# Peroxide inhibition of the Ce(III) removal cycle: rate constants from polishing data

## The problem

A model ceria pad polishes fused silica under an ultraviolet lamp with two settings, 1 and 2. The slurry contains hydrogen peroxide at concentration $c$. The thickness removal rates $v$ below were made for this exercise and rounded as data are.

| $c$ (mol/m³) | $v$, setting 1 (nm/s) | $v$, setting 2 (nm/s) |
|---|---|---|
| 0 | 1.82 | 3.52 |
| 25 | 1.06 | 2.42 |
| 75 | 0.570 | 1.47 |

Each rate has an independent relative standard error $r$ = 1 percent, rounding included. Find the rate constants of the cycle and their errors. The first and last rows serve for the inversion, and the middle row is kept back as a test.

## Step 1: from the cycle to a straight line

Premises of the model:

- There are $N$ active cerium sites per area of silica, each either Ce(III) or Ce(IV).
- A Ce(III) site bonds to silica at rate $k_b$. Each bonding event promptly extracts one SiO₂ unit and leaves the site as Ce(IV).
- Peroxide oxidises a Ce(III) site at rate $k_{ox}c$, with $c$ held constant.
- Ce(IV) returns to Ce(III) at rate $k_r$. The lamp setting changes $k_r$ alone, to $k_1$ or $k_2$, with $k_1\neq k_2$.

The Ce(III) fraction $\theta$ obeys

$$\frac{d\theta}{dt}=k_r(1-\theta)-(k_b+k_{ox}c)\,\theta .$$

**Predict:** what value does $\theta$ approach, and how does the removal rate follow?

Deviations from the steady value decay at the rate $k_r+k_b+k_{ox}c$, so $\theta\to k_r/(k_r+k_b+k_{ox}c)$. The number of SiO₂ units extracted per area and time is $Nk_b\theta$. With $n$ units per volume of silica,

$$v=\frac{N}{n}\,\frac{k_bk_r}{k_r+k_b+k_{ox}c}.$$

Define $V_b=Nk_b/n$, $V_i=Nk_i/n$ for lamp setting $i$, and $c_b=k_b/k_{ox}$. At $c=c_b$, peroxide consumes Ce(III) as fast as bonding does. The reciprocal rate is

$$\frac1v=\frac1{V_b}+\frac1{V_i}\left(1+\frac{c}{c_b}\right),$$

which is linear in $c$.

## Step 2: why two lamp settings?

**Predict:** could many peroxide concentrations at one lamp setting fix $V_b$, $V_i$ and $c_b$?

They could not. A line has two coefficients, and there are three unknowns. A second setting adds one unknown and two coefficients, which makes four equations for four unknowns.

Let $C$ be the highest concentration. Write $a_i$ for $1/v$ at $c=0$, $b_i$ for $1/v$ at $c=C$, $X=1/V_b$ and $Y_i=1/V_i$. Then

$$a_i=X+Y_i,\qquad b_i=X+Y_i\left(1+\frac{C}{c_b}\right).$$

**Predict:** which combination of readings removes $X$?

Differences between the settings do. With $D_a=a_1-a_2$ and $D_b=b_1-b_2$, the ratio $D_b/D_a$ equals $1+C/c_b$. With $S=D_b-D_a$, this gives

$$c_b=\frac{C\,D_a}{S}.$$

The equations also give $b_i-X=(D_b/D_a)(a_i-X)$. Solving for $X$,

$$X=\frac{a_2b_1-a_1b_2}{S},\qquad Y_i=a_i-X .$$

Geometrically, the two lines of $1/v$ against $c$, continued to negative $c$, meet at $c=-c_b$ and height $1/V_b$.

The data give $c_b$ = 24.6 mol/m³, $V_b$ = 6.49 nm/s, $V_1$ = 2.53 nm/s and $V_2$ = 7.69 nm/s.

Peroxide concentration $c$ runs along the horizontal axis, continued to negative values, and the lines show $1/v$ for the two lamp settings, each held fixed along its line. Each line passes through its readings from the first and last rows, and setting 1 gives the steeper one. They cross at $c=-c_b$ = −24.6 mol/m³ and $1/v=1/V_b$ = 0.154 s/nm.

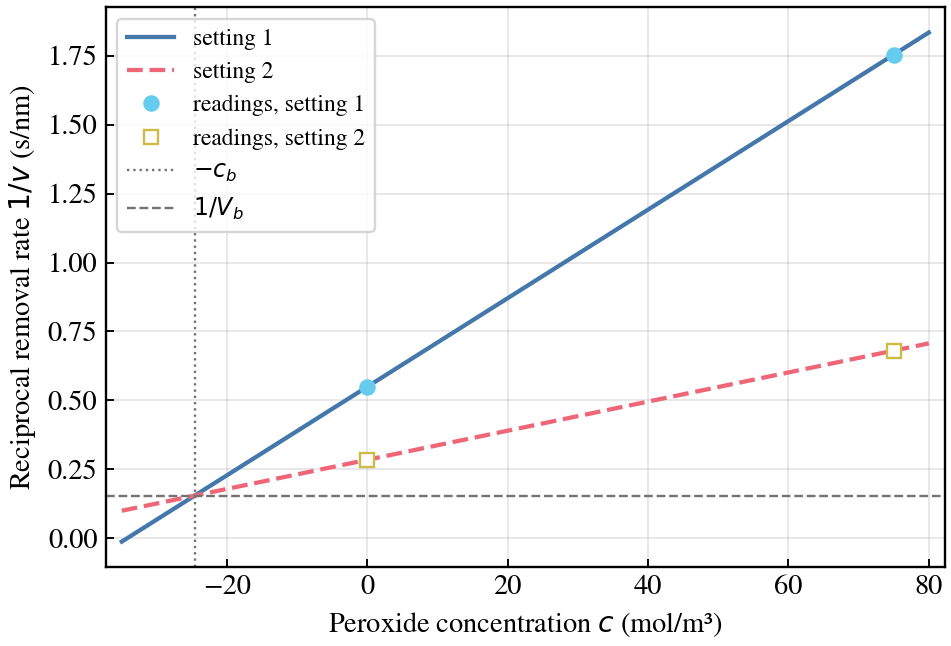

## Step 3: test the line on the middle row

**Predict:** what rates should the middle row show?

With $f=c/C$, linearity requires $1/v=(1-f)a_i+fb_i$. This predicts 1.05 nm/s for setting 1 and 2.40 nm/s for setting 2. The readings differ from these by 0.82 and 0.71 percent.

The prediction inherits errors from two readings, and the middle reading adds its own. To first order, the relative standard error of the difference is

$$r\sqrt{1+\frac{(1-f)^2a_i^2+f^2b_i^2}{[(1-f)a_i+fb_i]^2}},$$

or 1.2 and 1.2 percent. Both differences lie within one standard error, so the middle row is consistent with the line.

## Step 4: carry the errors through

**Predict:** if a rate is read slightly too high, what happens to its reciprocal?

To first order, the reciprocal is too low by the same relative amount. Each of $a_1,a_2,b_1,b_2$ therefore has relative standard error $r$, and the four errors are independent.

Differentiate $X$ with respect to each reciprocal and multiply by that reciprocal:

$$g_1=\frac{a_1(X-b_2)}{S},\quad g_2=\frac{a_2(b_1-X)}{S},\quad g_3=\frac{b_1(a_2-X)}{S},\quad g_4=\frac{b_2(X-a_1)}{S}.$$

Independent errors add in squares, so

$$\frac{\sigma(V_b)}{V_b}=\frac{\sigma(X)}{X}=\frac rX\sqrt{g_1^2+g_2^2+g_3^2+g_4^2}.$$

Since $Y_1=a_1-X$, the errors of $a_1$ and $X$ must be combined before squaring:

$$\sigma(Y_1)=r\sqrt{(a_1-g_1)^2+g_2^2+g_3^2+g_4^2}.$$

For $Y_2$, the second term is the one that changes:

$$\sigma(Y_2)=r\sqrt{g_1^2+(a_2-g_2)^2+g_3^2+g_4^2}.$$

For $c_b$, differentiate $\ln c_b=\ln C+\ln D_a-\ln S$, with $C$ taken as known. The four logarithmic sensitivities are

$$e_1=\frac{D_b}{S}\frac{a_1}{D_a},\quad e_2=-\frac{D_b}{S}\frac{a_2}{D_a},\quad e_3=-\frac{b_1}{S},\quad e_4=\frac{b_2}{S},$$

and $\sigma(c_b)/c_b=r\sqrt{e_1^2+e_2^2+e_3^2+e_4^2}$.

| Parameter | Value | Relative standard error (percent) |
|---|---|---|
| $c_b$ | 24.6 mol/m³ | 3.9 |
| $V_b$ | 6.49 nm/s | 5.2 |
| $V_1$ | 2.53 nm/s | 2.9 |
| $V_2$ | 7.69 nm/s | 4.8 |

**Predict:** what would a gauge factor common to all rates do?

It would multiply $V_b$, $V_1$ and $V_2$ by that factor and leave $c_b$ unchanged. The sensitivities show the same thing: $g_1+g_2+g_3+g_4=X$, while $e_1+e_2+e_3+e_4=0$.

## Step 5: absolute rate constants

**Predict:** can steady removal rates also determine $N$?

Multiply $N$ by any positive factor $s$ and divide $k_b$, $k_r$ and $k_{ox}$ by $s$. The formula for $v$ returns the same value at every $c$, so these data cannot determine $N$.

To set the scale, take an assumed site density $N$ = 0.05 nm⁻² and an assumed silica density $n$ = 22 SiO₂ units per nm³. Then

$$k_b=\frac{nV_b}{N},\qquad k_i=\frac{nV_i}{N},\qquad k_{ox}=\frac{k_b}{c_b}.$$

The model's constants are:

- $k_b$ = 2860 s⁻¹
- $k_1$ = 1110 s⁻¹
- $k_2$ = 3380 s⁻¹
- $k_{ox}$ = 116 m³ mol⁻¹ s⁻¹

With $N$ and $n$ held fixed, $k_b$, $k_1$ and $k_2$ keep the relative errors of $V_b$, $V_1$ and $V_2$.

**Predict:** may the errors of $k_b$ and $c_b$ be added in squares to obtain that of $k_{ox}$?

They may not, because both come from the same four readings. Since $k_{ox}$ is proportional to $1/(Xc_b)$, the sensitivities are added first:

$$\frac{\sigma(k_{ox})}{k_{ox}}=r\sqrt{\sum_{j=1}^{4}\left(\frac{g_j}{X}+e_j\right)^2}.$$

This gives 2.6 percent. Treating the two errors as independent would give 6.5 percent. The shared errors partly cancel in $k_{ox}$.